# Fractal dimension of the collision cascade of a 100 keV Si recoil

## Question

I want to describe the collision cascade of a Si recoil of 100 keV in silicon as a self-similar tree, and to see how it breaks up into subcascades. My model target is amorphous and consists of atoms with the same mass as the recoil. These are my data:

- Two atoms at distance $r$ repel each other with the potential $V(r)=K\,r^{-1/m}$, where $K>0$. I assume the exponent $1/m=$ 3, so $m=1/3$ and $V\propto r^{-3}$, at every energy in the cascade.
- A recoil flies straight until it splits its energy with a target atom. I assume that one of the two atoms leaves with the fraction $x=$ 0.3 of the energy and the other with $1-x=$ 0.700, at each split.
- I assume that the first flight, at $E_0=$ 100 keV, is $L_0=$ 40 nm long.
- Energy is shared among moving atoms without loss. Electronic stopping, binding energies and the transfers between splits are left out.
- I call a branch a subcascade as soon as its energy is at or below an assumed limit $E_c=$ 10 keV.

1. How does the flight length depend on energy, and what is the similarity dimension $D$ of the cascade?
2. How many subcascades are there, and how long are their first flights?
3. Does the cascade become more open or more compact if $m$ is larger?

## Answer

**In short:** the flight length scales as $E^{2m}$, and energy conservation then gives $D=1/(2m)$. Your model has $D=3/2$ and 18 subcascades. A larger $m$ makes the cascade more open.

### 1a. From the potential to the flight length

Let an atom of energy $E$ meet an atom of equal mass at rest, with impact parameter $b$. The energy of relative motion is $E/2$, so the classical scattering angle in the centre-of-mass frame is

$$
\theta=\pi-2b\int_{r_{\min}}^{\infty}\frac{dr}{r^2\sqrt{1-b^2/r^2-2V(r)/E}} ,
$$

where $r_{\min}$ is the distance of closest approach. The potential and the energy together define a length,

$$
b_E=\left(\frac{K}{E}\right)^{m},\qquad \frac{V(r)}{E}=\left(\frac{r}{b_E}\right)^{-1/m}.
$$

The units agree: $K$ is an energy times a length to the power $1/m$, so $(K/E)^m$ is a length.

Now measure all distances in units of $b_E$, with $\rho=r/b_E$ and $\beta=b/b_E$:

$$
\theta=\pi-2\beta\int_{\rho_{\min}}^{\infty}\frac{d\rho}{\rho^2\sqrt{1-\beta^2/\rho^2-2\rho^{-1/m}}} .
$$

The energy has dropped out, and $\theta$ depends on $\beta$ alone. For equal masses the transferred energy is $T=E\sin^2(\theta/2)$, so the fraction $T/E$ also depends on $\beta$ alone.

Count a collision as a split if $T/E$ lies between two fixed fractions $f_1$ and $f_2$, with $0<f_1<x<f_2<1$. These collisions cover a fixed area $A$ in the plane of the scaled impact parameter. The area is finite because $\theta\to0$ for $\beta\to\infty$. The cross section for a split is therefore

$$
\sigma(E)=A\,b_E^2=A\left(\frac{K}{E}\right)^{2m}.
$$

With $n$ randomly placed atoms per volume, the mean flight length is

$$
L(E)=\frac{1}{n\,\sigma(E)}=\frac{1}{nA}\left(\frac{E}{K}\right)^{2m}
\quad\Longrightarrow\quad
L(E)=L_0\left(\frac{E}{E_0}\right)^{2m}.
$$

The idealised tree gives each flight this mean length and each split the same representative fraction $x$.

Coulomb repulsion, $m=1$, provides a check. Rutherford's cross section for equal masses is $d\sigma=\pi K^2\,dT/(E\,T^2)$. Integrated from $f_1E$ to $f_2E$, it gives

$$
\sigma=\pi\left(\frac{K}{E}\right)^2\left(\frac1{f_1}-\frac1{f_2}\right),
$$

which has the required factor $E^{-2m}=E^{-2}$.

### 1b. From the flight length to the dimension

Let the splitting continue without end, with the same angles at each split. The tree that grows from a branch of energy $E$ is then a copy of the whole tree, reduced by the factor $L(E)/L_0$. The first split produces two copies with the factors

$$
r_1=x^{2m},\qquad r_2=(1-x)^{2m}.
$$

The similarity dimension $D$ is defined by $r_1^D+r_2^D=1$, which here reads

$$
x^{2mD}+(1-x)^{2mD}=1 .
$$

Both terms fall as $D$ rises, so there is one solution. Energy conservation supplies it: $x+(1-x)=1$, hence $2mD=1$ and

$$
\boxed{D=\frac{1}{2m}}
$$

The fraction $x$ has cancelled, so an uneven split gives the same dimension as an even one.

For your data, $2m=2/3$ and $D=3/2$. The first two branches have these flight lengths:

- At 30 keV: $L=L_0\,x^{2/3}=$ 17.9 nm.
- At 70 keV: $L=L_0\,(1-x)^{2/3}=$ 31.5 nm.

The longest possible route follows the more energetic branch at each split. Its flights form a geometric series, so no part of the tree is farther from the start than

$$
R_{\max}=\frac{L_0}{1-(1-x)^{2m}},
$$

which is 189 nm here.

**Which set has this dimension?** $D$ belongs to the set of branch tips, the limit points of endless splitting. This set consists of its own two reduced copies. If the copies satisfy the open set condition, the Moran–Hutchinson theorem makes $D$ the Hausdorff dimension of the tips as well. The flight paths themselves are countably many line segments and have dimension 1. Under the same condition, the complete tree therefore has the larger of the two values, 1 and $1/(2m)$. For $m=1/3$ that is $3/2$.

### 2. Subcascades of the recoil

After $k$ factors $x$ and $j$ factors $1-x$, a branch has the energy $E_0x^k(1-x)^j$. Follow each branch until its energy is first at or below 10 keV. The endpoints fall into eight groups:

| $E/E_0$ | Number | $E$ (keV) | $L(E)$ (nm) |
|---|---:|---:|---:|
| $x^2$ | 1 | 9 | 8.03 |
| $(1-x)^7$ | 1 | 8.24 | 7.57 |
| $x(1-x)^4$ | 5 | 7.20 | 6.92 |
| $x^2(1-x)$ | 2 | 6.30 | 6.33 |
| $x(1-x)^5$ | 1 | 5.04 | 5.46 |
| $x^2(1-x)^2$ | 3 | 4.41 | 4.99 |
| $x(1-x)^6$ | 1 | 3.53 | 4.30 |
| $x^2(1-x)^3$ | 4 | 3.09 | 3.94 |

The total is 18 subcascades. The count can be checked another way: each split replaces one branch by two and so raises the number of branches by one. There are 17 branches above the limit, each of which splits once, and the recoil starts as one branch. This gives 17 + 1 = 18.

The energies, multiplied by their numbers, add up to 100 keV, as they must. Since $L^{1/(2m)}$ is proportional to $E$, the lengths obey a conservation law of their own:

$$
\sum_i L_i^{D}=L_0^{D},\qquad D=\frac{1}{2m}=\frac32 .
$$

So the dimension can also be recovered from the lengths of all the subcascades. Solving $\sum_i(L_i/L_0)^D=1$ numerically for the lengths in the table gives $D=$ 1.50.

### 3. Why a larger $m$ means a more open cascade

Enclose the whole tree in a ball. Each subcascade is a reduced copy of the tree, so it fits into a ball whose radius is smaller by the factor $(E_i/E_0)^{2m}$. Relative to the large ball, the volumes of the small balls add up to

$$
G(m)=\sum_i\left(\frac{E_i}{E_0}\right)^{6m}.
$$

Overlap can reduce the volume that they cover together, so $G$ is an upper bound on the covered volume in units of the large ball. Each ratio $E_i/E_0$ is below 1, so each term falls as $m$ rises. The subcascades then become smaller in relation to the whole cascade, and the upper bound $G$ on the share of the large ball that they cover falls. This is the sense in which the cascade becomes more open.

For comparison, keep the energies, the split and $L_0$ the same and change $m$:

| $m$ | $V(r)$ | $D$ | $L$ at 30 keV (nm) | $G$ |
|---|---|---|---:|---:|
| $1/4$ | $\propto r^{-4}$ | 2 | 21.9 | 0.246 |
| $1/3$ | $\propto r^{-3}$ | $3/2$ | 17.9 | 0.0622 |
| $1/2$ | $\propto r^{-2}$ | 1 | 12 | 0.00420 |

The number of subcascades is the same in all three rows, because it follows from the energies alone. What changes is their size.

At $m=1/6$ the formula gives $D=3$, and energy conservation gives $G=1$: the volumes of the small balls add up to that of the large one. For $m<1/6$ the similarity dimension exceeds 3. A set in three-dimensional space cannot have a Hausdorff dimension above 3, so the open set condition cannot hold there, and $D$ is no longer the Hausdorff dimension of the tips.

For every $m$ above $1/6$ in the plot, the balls around the 18 subcascades have a smaller total volume than the balls around the two branches of the first split. Both totals are plotted against $m$ in units of the large ball, with $x=$ 0.3, $E_0=$ 100 keV and $E_c=$ 10 keV held fixed. The curves meet at 1 for $m=1/6$ and then separate: at $m=1/3$ the total is 0.580 after the first split, but only 0.0622 for the subcascades.

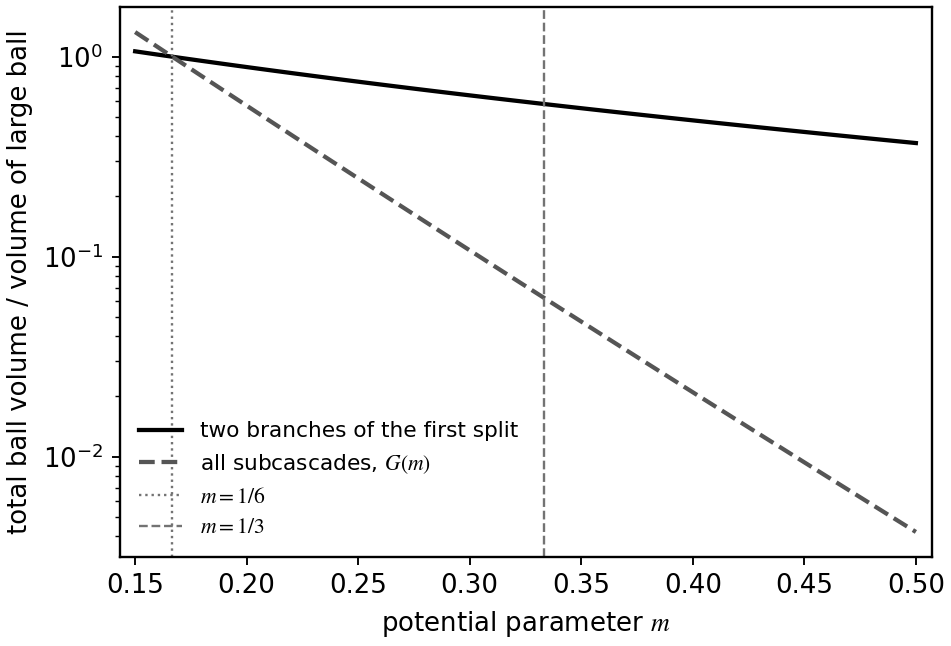

**Result for your model:** $L\propto E^{2/3}$, $D=3/2$, and 18 subcascades at or below 10 keV, whose enclosing balls have together at most 0.0622 of the volume of the ball around the whole cascade.